Relativistic virial theorem and the small-component charge

A converged Dirac–Coulomb self-consistent field (SCF) for an atom with a point nucleus satisfies ⟨Σ c α·p⟩ = −⟨V⟩. Its total small-component charge then follows from the total energy alone: q_S = −E/(2c²).

1. Conventions and premises

Hartree atomic units are used: ħ = m = e = 4πε₀ = 1, so c = 1/α_fs, where α_fs is the fine-structure constant. The bold-type convention is dropped: α, p and r in α·p and r·∇ are vectors. The matrix β is diag(1, 1, −1, −1). Each orbital has four components, φ_i = (φ_i^L, φ_i^S), with two in the large part L and two in the small part S.

The charges of the two parts are counted in electrons:

q_L = Σ_i ∫ |φ_i^L|² d³r,  q_S = Σ_i ∫ |φ_i^S|² d³r.

The premises are:

(a) One point nucleus of charge Z < c is fixed at the origin.
(b) The N bound electrons interact through 1/r₁₂.
(c) The state is a single determinant of orthonormal orbitals.
(d) The SCF is converged, so the orbitals satisfy F φ_i = Σ_j φ_j ε_ji with a Hermitian matrix ε.

The energy including rest energy is W = A + B + V, with

A = Σ_i ⟨φ_i| c α·p |φ_i⟩
B = c² Σ_i ⟨φ_i| β |φ_i⟩
V = V_ne + V_ee
V_ne = −Z Σ_i ⟨φ_i| 1/r |φ_i⟩
V_ee = ½ Σ_ij [(ii|jj) − (ij|ji)]

Here (ij|kl) = ∬ φ_i†(1)φ_j(1) φ_k†(2)φ_l(2)/r₁₂ d³r₁ d³r₂. The energy without rest energy is E = W − Nc².

2. Convergence means stationarity

Let the orbitals change by δφ_i while staying orthonormal. Since F is the derivative of W with respect to the orbitals,

δW = Σ_i ⟨δφ_i|F φ_i⟩ + complex conjugate
= Σ_ij ε_ji (⟨δφ_i|φ_j⟩ + ⟨φ_i|δφ_j⟩)
= Σ_ij ε_ji δ⟨φ_i|φ_j⟩ = 0.

The second line uses the SCF equations and the Hermiticity of ε. The last step uses orthonormality. No minimum is assumed; first-order stationarity suffices.

The first line also moves α·p from δφ_i to φ_i, which leaves a surface term at the nucleus. Near a point nucleus the orbitals grow no faster than r^(γ−1), with γ = √(1 − Z²/c²). The scaling variation used below, δφ ∝ (3/2 + r·∇)φ, has the same power. The surface term is then of order r² · r^(2γ−2) = r^(2γ), which vanishes as r → 0 because γ > 0. At large r it vanishes because the orbitals are bound.

3. Scaling the orbitals

Define, for λ > 0,

φ_i^λ(r) = λ^(3/2) φ_i(λr).

With u = λr, the volume element is d³r = d³u/λ³, so ⟨φ_i^λ|φ_j^λ⟩ = ⟨φ_i|φ_j⟩. The scaled orbitals are orthonormal and therefore allowed in section 2.

The same substitution gives each energy term:

- β is a constant matrix, so B is unchanged.
- ∇_r = λ∇_u, so A becomes λA.
- 1/r = λ/u, so V_ne becomes λV_ne.
- 1/r₁₂ = λ/u₁₂, so V_ee, including exchange, becomes λV_ee.

Together,

W(λ) = λ(A + V) + B.

Stationarity at λ = 1 requires dW/dλ = A + V = 0. This is the relativistic virial theorem:

A = −V, or ⟨Σ c α·p⟩ = −⟨V⟩.

Putting it back into W gives

W = E + Nc² = B = c²⟨Σβ⟩.

It also follows that W(λ) = B for every λ: the energy is flat along the scaling path.

4. From β to the small-component charge

The matrix β counts large components with +1 and small components with −1. Hence ⟨Σβ⟩ = q_L − q_S. Normalisation gives q_L + q_S = N, so ⟨Σβ⟩ = N − 2q_S. Then

E + Nc² = c²(N − 2q_S),

and the rest energies cancel:

q_S = −E/(2c²).

Two points prevent common errors.

First, E must exclude rest energy. Inserting W instead would give −W/(2c²) = q_S − N/2.

Second, E is the total energy and not the sum of orbital energies. With orbital energies e_i measured from c², the sum Σ e_i counts V_ee twice, so Σ e_i = E + V_ee. Using this sum in place of E would give q_S − V_ee/(2c²).

5. Link to the nonrelativistic theorem

To leading order in 1/c, the lower half of the Dirac equation gives φ^S = σ·p φ^L/(2c). Let T = Σ⟨p²/2⟩ be the nonrelativistic kinetic energy. Since (σ·p)² = p²,

q_S = Σ⟨p²⟩/(4c²) = T/(2c²)
A = 2c Σ Re⟨φ^S|σ·p φ^L⟩ = Σ⟨p²⟩ = 2T
B − Nc² = −2c² q_S = −T

The kinetic energy is therefore A + B − Nc² = T, while A by itself is 2T. The relativistic statement A = −V becomes 2T = −V, the familiar virial theorem. With E = −T, the charge formula again gives T/(2c²).

6. Check on the hydrogenic 1s state

Write the 1s spinor as φ = (P χ_κ, iQ χ_−κ)/r with κ = −1, where χ denotes normalised spin-angular functions. With w the energy including rest energy, the radial equations are

c(−Q′ − Q/r) = (w − c² + Z/r) P
c(P′ − P/r) = (w + c² + Z/r) Q

Insert P = a r^γ e^(−Zr) and Q = b r^γ e^(−Zr). The terms in 1/r give

b/a = −Z/[c(1 + γ)] and b/a = −c(1 − γ)/Z.

These agree because Z² = c²(1 − γ²). The constant term of the first equation gives w − c² = cZ b/a = −c²(1 − γ), so w = γc². The constant term of the second gives w + c² = −cZ a/b = c²(1 + γ), the same result.

The small-component charge can now be found directly from the spinor. Since b²/a² = (1 − γ)/(1 + γ),

q_S = b²/(a² + b²) = (1 − γ)/2.

The energy route gives the same value: E = c²(γ − 1), hence −E/(2c²) = (1 − γ)/2.

The two curves nearly coincide at small Z and separate as Z grows, with the full result lying above the leading-order one. Plotted against the nuclear charge is q_S for a single 1s electron at a point nucleus, once as (1 − γ)/2 and once as T/(2c²) from section 5, with the nonrelativistic value T = Z²/2.

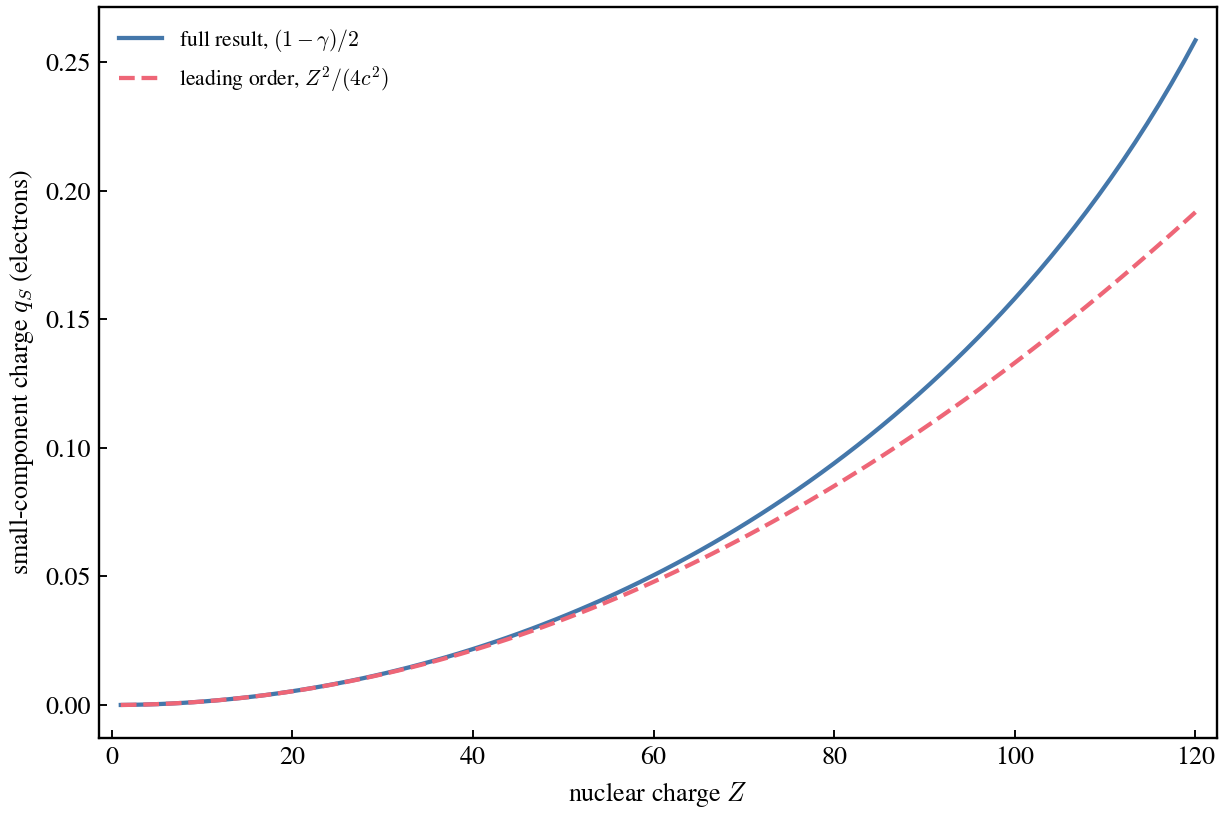

7. Check with electron repulsion

The 1s state does not test V_ee. A closed 1s² pair does, with the restricted trial form

P = R cos θ,  Q = −R sin θ,  R = 2ζ^(3/2) r e^(−ζr).

Changing ζ to λζ scales the orbitals, so this trial class contains the scaling path. Stationarity within the class is then enough for section 3.

The derivative terms in A cancel because P and Q have the same shape. With ⟨1/r⟩ = ζ, each electron contributes cζ sin 2θ to A. Each electron has the spherical radial density P² + Q² = R². The exchange integral between the two members of the pair vanishes because their spin-angular functions are orthogonal at every point in both L and S. The remaining Coulomb integral is 5ζ/8. Thus

W(ζ, θ) = 2c² cos 2θ + 2ζ(c sin 2θ − Z) + 5ζ/8.

For 5/16 < Z < c + 5/16, the two stationarity conditions are

∂W/∂ζ = 0: c sin 2θ = Z − 5/16
∂W/∂θ = 0: ζ = c tan 2θ

At this point W = 2c² cos 2θ. Directly from the orbitals,

q_S = 2 sin²θ = 1 − cos 2θ = 1 − √(1 − (Z − 5/16)²/c²).

The energy formula gives −(W − 2c²)/(2c²) = 1 − cos 2θ, in agreement. Repulsion enters through the shift 5/16 and leaves the relation between E and q_S intact.

8. What changes when a premise is dropped

Incomplete stationarity. For any normalised determinant, converged or not, define D = A + V. Then W = D + c²(N − 2q_S), so

q_S = (D − E)/(2c²).

D is thus a direct test of the scaling condition. In a basis with fixed exponents, the variation (3/2 + r·∇)φ need not lie in the basis, so convergence of the SCF iterations does not by itself imply D = 0.

Extended nucleus. Replace −Z/r by a smooth nuclear potential U(r) of fixed shape. Scaling turns ⟨U(r)⟩ into ⟨U(u/λ)⟩, whose derivative at λ = 1 is −⟨r·∇U⟩. Stationarity now reads A + V_ee = ⟨Σ r·∇U⟩. Hence D = ⟨Σ(U + r·∇U)⟩, and

q_S = [⟨Σ(U + r·∇U)⟩ − E]/(2c²).

For U = −Z/r the bracket U + r·∇U is zero, and the point-nucleus result returns.

9. Numerical illustration: a model Cu atom

Take a neutral model atom with the nuclear charge and electron number of Cu, Z = N = 29, and a point nucleus. Its converged SCF energy without rest energy is an assumed, rounded parameter, E = −1650 E_h.

With c = 137.036 in atomic units,

q_S = −E/(2c²) = 0.0439 electrons
q_L = N − q_S = 28.956 electrons
q_S/N = 0.151 %

The formula is linear in E. A shift of 1 E_h in the assumed energy therefore changes q_S by 2.66 × 10⁻⁵ electrons in magnitude.

For comparison, the two-electron trial state of section 7 with the same Z has q_S = 0.0222 electrons. This is 50.4 % of the value for the neutral model atom.